# The Melosh transformation and the subbands of a PbTe quantum well

## The problem

Let electrons of charge $-e$, with $e>0$, move in a layer normal to $z$ under the Dirac Hamiltonian

$$H=\beta\Delta+O+\alpha_zP_z+V(z),\qquad O=\alpha_xP_x+\alpha_yP_y, \tag{1}$$

where $\mathbf P=v(\mathbf p+e\mathbf A)$ has the dimension of energy. The Hermitian matrices $\alpha_x,\alpha_y,\alpha_z,\beta$ anticommute with one another and square to 1. The half gap $\Delta>0$ and the velocity $v$ are constants. The real potential energy $V(z)$ multiplies the unit matrix.

The vector potential lies in the $xy$ plane, is independent of $z$, and gives a uniform field $B\ge0$ along $z$. In SI units, with $\mathbf p=-i\hbar\nabla$,

$$[P_x,P_y]=-ie\hbar Bv^2,\qquad P_z=-i\hbar v\,\partial_z. \tag{2}$$

We seek a unitary $U$ that removes the transverse term $O$ and leaves $\alpha_zP_z+V$ unchanged. Answer each prompt before reading on.

## Route 1: rotate the operator

### Find the generator

The operator $O$ is Hermitian and anticommutes with $\beta$ and $\alpha_z$. Its square therefore commutes with both matrices. It also commutes with $O$, $P_z$ and $V(z)$, so we can work in one eigenspace of $O^2$, with eigenvalue $w^2$. Take $w>0$ first and define

$$K=\frac{\beta O}{w},\qquad K^\dagger=-K,\qquad K^2=-1.$$

For a real angle $\theta$, the operator

$$U=e^{\theta K/2}=\cos\frac\theta2+K\sin\frac\theta2$$

is then unitary.

> **Predict.** Which terms of (1) commute with $K$, and which anticommute?

Moving $\alpha_z$ through $\beta O$ costs two sign changes, so $K$ commutes with $\alpha_z$. It contains neither $z$ nor $P_z$, so it commutes with all of $\alpha_zP_z+V$. Moving $\beta$ or $O$ through $\beta O$ costs one sign change, so these two anticommute with $K$.

### Fix the angle

Anticommutation gives $(\beta\Delta+O)U^\dagger=U(\beta\Delta+O)$. With $U^2=\cos\theta+K\sin\theta$, $K\beta=-O/w$ and $KO=\beta w$, we obtain

$$U(\beta\Delta+O)U^\dagger=\beta\,(\Delta\cos\theta+w\sin\theta)+O\left(\cos\theta-\frac{\Delta}{w}\sin\theta\right).$$

> **Predict.** Which angle removes $O$, and what then multiplies $\beta$?

Choose $\tan\theta=w/\Delta$ with $0<\theta<\pi/2$. Writing $\varepsilon=\sqrt{\Delta^2+w^2}$, we have $\cos\theta=\Delta/\varepsilon$ and $\sin\theta=w/\varepsilon$, so the coefficient of $\beta$ is $\varepsilon$. The half-angle formulas give

$$\cos\frac\theta2=\frac{\varepsilon+\Delta}{\sqrt{2\varepsilon(\varepsilon+\Delta)}},\qquad \sin\frac\theta2=\frac{w}{\sqrt{2\varepsilon(\varepsilon+\Delta)}}.$$

The factor $w$ cancels against the $1/w$ in $K$. Joining the eigenspaces yields the **Melosh transformation**:

$$\boxed{U=\frac{\varepsilon+\Delta+\beta O}{\sqrt{2\varepsilon(\varepsilon+\Delta)}},\qquad \varepsilon=\sqrt{\Delta^2+O^2}} \tag{3}$$

$$\boxed{UHU^\dagger=\beta\varepsilon+\alpha_zP_z+V(z)} \tag{4}$$

These formulas also cover $w=0$, where the Hermitian operator $O$ vanishes, $\varepsilon=\Delta$ and $U=1$. On each eigenspace, (4) is a Dirac Hamiltonian in one space dimension with rest energy $\varepsilon$. No expansion in $O/\Delta$ or $V/\Delta$ was made.

> **Predict.** Is $O^2$ equal to $P_x^2+P_y^2$?

The cross terms in $O^2$ add up to $\alpha_x\alpha_y[P_x,P_y]$. With $\Sigma_z=-i\alpha_x\alpha_y$, equation (2) gives

$$O^2=P_x^2+P_y^2+e\hbar Bv^2\,\Sigma_z.$$

The equality thus holds at $B=0$. There, in units with $v=1$ and with the mass $m$ written for $\Delta$, we have $O=\boldsymbol\alpha_\perp\cdot\mathbf p_\perp$ and $\varepsilon=\sqrt{m^2+p_\perp^2}$.

## Route 2: separate the component equations

### Write out the four equations

Start again from (1), now in the standard representation built from the Pauli matrices $\sigma_i$:

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \alpha_i=\begin{pmatrix}0&\sigma_i\\\sigma_i&0\end{pmatrix}.$$

With $P_\pm=P_x\pm iP_y$, the equation $H\psi=E\psi$ reads

$$\begin{aligned}
(E-V)\psi_1&=\Delta\psi_1+P_-\psi_4+P_z\psi_3,\\
(E-V)\psi_2&=\Delta\psi_2+P_+\psi_3-P_z\psi_4,\\
(E-V)\psi_3&=-\Delta\psi_3+P_-\psi_2+P_z\psi_1,\\
(E-V)\psi_4&=-\Delta\psi_4+P_+\psi_1-P_z\psi_2.
\end{aligned}$$

> **Predict.** Which components can share one function of $x$ and $y$?

The operator $P_z$ links $\psi_1$ with $\psi_3$ and $\psi_2$ with $\psi_4$ without changing their transverse dependence. We therefore set $\psi=(f_1\chi_1,\,f_2\chi_2,\,f_3\chi_1,\,f_4\chi_2)$, with functions $f_i(z)$ and equally normalised functions $\chi_{1,2}(x,y)$ that obey

$$P_+\chi_1=w\chi_2,\qquad P_-\chi_2=w\chi_1. \tag{5}$$

**At $B=0$**, take for $\chi_1$ a plane wave of wave vector $k(\cos\varphi,\sin\varphi)$, and put $\chi_2=e^{i\varphi}\chi_1$. Then $w=\hbar vk$.

**At $B>0$**, equation (2) gives $[P_-,P_+]=2e\hbar Bv^2$. Divided by $\sqrt{2e\hbar Bv^2}$, the operators $P_-$ and $P_+$ are the lowering and raising operators of an oscillator with states $|N\rangle$. At a fixed guiding-centre label, take $\chi_1=|N-1\rangle$ and $\chi_2=|N\rangle$, which gives $w=\sqrt{2Ne\hbar Bv^2}$. For $N=0$ there is no $\chi_1$, and we set $f_1=f_3=0$.

Plane waves and oscillator states are complete sets, so no solution is lost. In both cases,

$$\begin{aligned}
(E-V)f_1&=\Delta f_1+wf_4+P_zf_3,\\
(E-V)f_4&=wf_1-\Delta f_4-P_zf_2,\\
(E-V)f_2&=\Delta f_2+wf_3-P_zf_4,\\
(E-V)f_3&=wf_2-\Delta f_3+P_zf_1.
\end{aligned} \tag{6}$$

### Decouple them

The terms without $P_z$ on the right act on the pairs $(f_1,f_4)$ and $(f_2,f_3)$ through the same matrix,

$$M=\begin{pmatrix}\Delta&w\\w&-\Delta\end{pmatrix}.$$

Its characteristic equation is $\lambda^2=\Delta^2+w^2$, so its eigenvalues are $\pm\varepsilon$ with $\varepsilon=\sqrt{\Delta^2+w^2}$. For the eigenvector $(c,s)$ belonging to $+\varepsilon$, the second row requires $wc=(\varepsilon+\Delta)s$. Since $(\varepsilon+\Delta)^2+w^2=2\varepsilon(\varepsilon+\Delta)$, normalisation gives

$$c=\frac{\varepsilon+\Delta}{\sqrt{2\varepsilon(\varepsilon+\Delta)}},\qquad s=\frac{w}{\sqrt{2\varepsilon(\varepsilon+\Delta)}}.$$

The orthogonal vector $(-s,c)$ belongs to $-\varepsilon$. The amplitudes along these eigenvectors are

$$\begin{aligned}
g_1&=cf_1+sf_4,& g_4&=cf_4-sf_1,\\
g_2&=cf_2+sf_3,& g_3&=cf_3-sf_2.
\end{aligned} \tag{7}$$

> **Predict.** Add $c$ times the first line of (6) to $s$ times the second. How many of the $g_i$ appear under $P_z$?

Just one appears, because the derivative terms combine to $P_z(cf_3-sf_2)=P_zg_3$. Forming the other three combinations in (7) in the same way gives

$$\begin{aligned}
(E-V)g_1&=\varepsilon g_1+P_zg_3,& (E-V)g_3&=-\varepsilon g_3+P_zg_1,\\
(E-V)g_2&=\varepsilon g_2-P_zg_4,& (E-V)g_4&=-\varepsilon g_4-P_zg_2.
\end{aligned} \tag{8}$$

This is the eigenvalue equation of $\beta\varepsilon+\alpha_zP_z+V$, component by component.

To identify the transformation, read from (6) that $O$ sends $(f_1,f_2,f_3,f_4)$ to $w(f_4,f_3,f_2,f_1)$. Hence $O^2=w^2$, and $\beta O$ sends the same column to $w(f_4,f_3,-f_2,-f_1)$. Equation (7) is therefore

$$g=\frac{\varepsilon+\Delta+\beta O}{\sqrt{2\varepsilon(\varepsilon+\Delta)}}\,f,$$

which establishes (3) and (4) a second time.

> **Predict.** Can an asymmetric $V(z)$ split the levels of the two lines of (8)?

It cannot: replacing $g_4$ by $-g_4$ turns the second line into the first. Each level of the one-dimensional problem thus occurs twice, whatever the shape of $V(z)$. For $N=0$ the first line is absent and each level occurs once.

## Subbands of a model PbTe well

Take the PbTe gap $2\Delta=$ 0.19 eV, a compiled low-temperature value (arXiv:2302.06325), in well and barriers alike. Assume the isotropic Hamiltonian (1) with $v=$ 6.0 × 10⁵ m/s. Let $V=-V_0$ for $|z|<L/2$ and $V=0$ outside, with an assumed depth $V_0=$ 50 meV and an assumed width $L=$ 20 nm. The numbers below belong to this model, and energies are measured from midgap in the barriers.

Write $(F,G)$ for $(g_1,g_3)$. The first line of (8) gives $G=P_zF/(E-V+\varepsilon)$. Because $V_0<2\Delta$, energies in the range $\varepsilon-V_0<E<\varepsilon$ give a real wave number $q$ inside and a real decay constant $\kappa$ outside:

$$\hbar vq=\sqrt{(E+V_0)^2-\varepsilon^2},\qquad \hbar v\kappa=\sqrt{\varepsilon^2-E^2}.$$

> **Predict.** Is $dF/dz$ continuous at the walls?

The equations are of first order and $V$ is bounded, so $F$ and $G$ are continuous. The quantity to match is therefore $(dF/dz)/(E-V+\varepsilon)$, and $dF/dz$ itself jumps.

The even and odd solutions are $F=\cos(qz-j\pi/2)$ inside, with $j=0,1,\dots$, joined to tails proportional to $e^{-\kappa|z|}$. Matching at $z=L/2$ gives

$$qL-2\arctan\frac{\kappa\,(E+V_0+\varepsilon)}{q\,(E+\varepsilon)}=j\pi. \tag{9}$$

Across the energy range, $q$ rises and the argument of the arctangent falls. The left side thus rises from $-\pi$ to $L\sqrt{V_0(V_0+2\varepsilon)}/\hbar v$. At $k=0$ this upper value is 1.77 times $\pi$, so there are two roots, $E_0$ and $E_1$.

Transverse motion enters (9) through $\varepsilon$ alone. One function $E_j(\varepsilon)$ therefore gives both the subband dispersion and the Landau levels, with level $N$ lying at the zero-field energy for $k^2=2NeB/\hbar$.

| Transverse state | $\varepsilon$ (meV) | $E_0$ (meV) | $E_1$ (meV) |
|---|---|---|---|
| $k=0$, or $N=0$ at any $B$ | 95.0 | 55.4 | 79.4 |
| $k=$ 0.1 nm⁻¹ | 102.9 | 62.7 | 85.9 |
| $k=$ 0.2 nm⁻¹ | 123.5 | 82.1 | 103.5 |
| $N=1$, $B=$ 5 T | 106.7 | 66.3 | 89.2 |

> **Predict.** Is the in-plane mass of a subband equal to the band-edge mass $m=\Delta/v^2$?

For a normalised bound state, the Hellmann–Feynman theorem gives

$$\frac{dE_j}{d\varepsilon}=\int\left(|F|^2-|G|^2\right)dz.$$

Call this slope $b_j$ at $k=0$. It is less than 1 because $G$ does not vanish identically. To order $k^2$ we have $\varepsilon=\Delta+\hbar^2k^2/2m$, so the subband mass is $m_j=m/b_j$. The wave functions above give $m_0/m=$ 1.085 and $m_1/m=$ 1.212, so both subbands are heavier than the band edge.

Both subbands rise with $k$ between the well bottom $\varepsilon-V_0$ and the barrier edge $\varepsilon$, and at larger $k$ they fall below the parabolas of masses $m_0$ and $m_1$. The curves $E_0$ and $E_1$ are the roots of (9) for $V_0=$ 50 meV and $L=$ 20 nm. The vertical line at $k=\sqrt{2eB/\hbar}$ crosses them at the energies of the $N=1$ Landau levels for $B=$ 5 T.

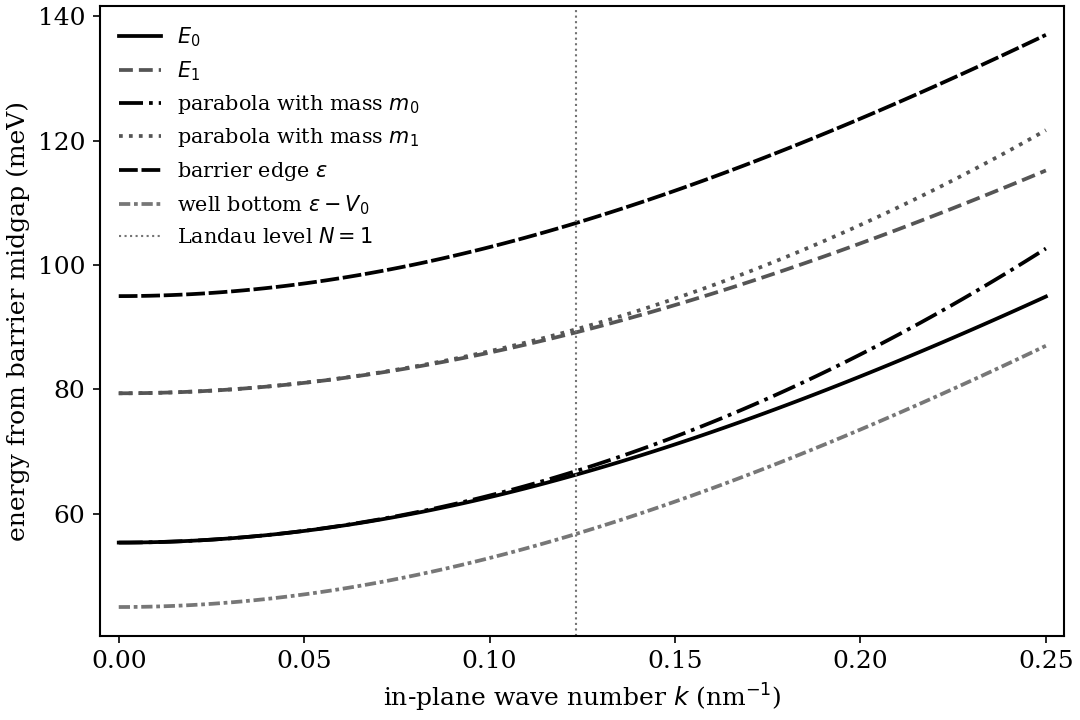

## What each route assumes

**Both routes** take $v$ and $\Delta$ constant, $V$ a multiple of the unit matrix that depends on $z$ alone, and $\mathbf A$ transverse and independent of $z$. Neither restricts the size of $V$ or of the transverse momentum. The condition $V_0<2\Delta$ belongs to the square-well example.

**Route 1** uses the anticommutation rules and the self-adjointness of $O$, which lets the spectral theorem define functions of $O^2$. It needs neither a matrix representation nor explicit transverse states. The commutator in (2) was not used in reaching (3) and (4), so they also hold for a field $B(x,y)$ along $z$.

**Route 2** uses a particular representation and a complete set of pairs obeying (5), constructed here for zero or uniform field. It assumes no exponential form for $U$. It supplies the values of $w$ and the degeneracies, including the unpaired $N=0$ level.

> **Predict.** Which step changes if the gap depends on $z$?

In Route 1, $U$ no longer commutes with $P_z$. In Route 2, $c$ and $s$ can no longer be moved through $P_z$. With primes for $z$ derivatives, $\tan\theta=w/\Delta$ gives $\theta'=-w\Delta'/\varepsilon^2$, and hence $U\,\partial_zU^\dagger=-\theta'K/2=\Delta'\beta O/2\varepsilon^2$. The transformed Hamiltonian becomes

$$UHU^\dagger=\beta\varepsilon(z)+\alpha_zP_z+V(z)-\frac{i\hbar v\,\Delta'(z)}{2\varepsilon(z)^2}\,\alpha_z\beta O.$$

The added term vanishes for states with $w=0$. For states with $w>0$, the transformation (3) yields the form (4) if and only if the gap is uniform.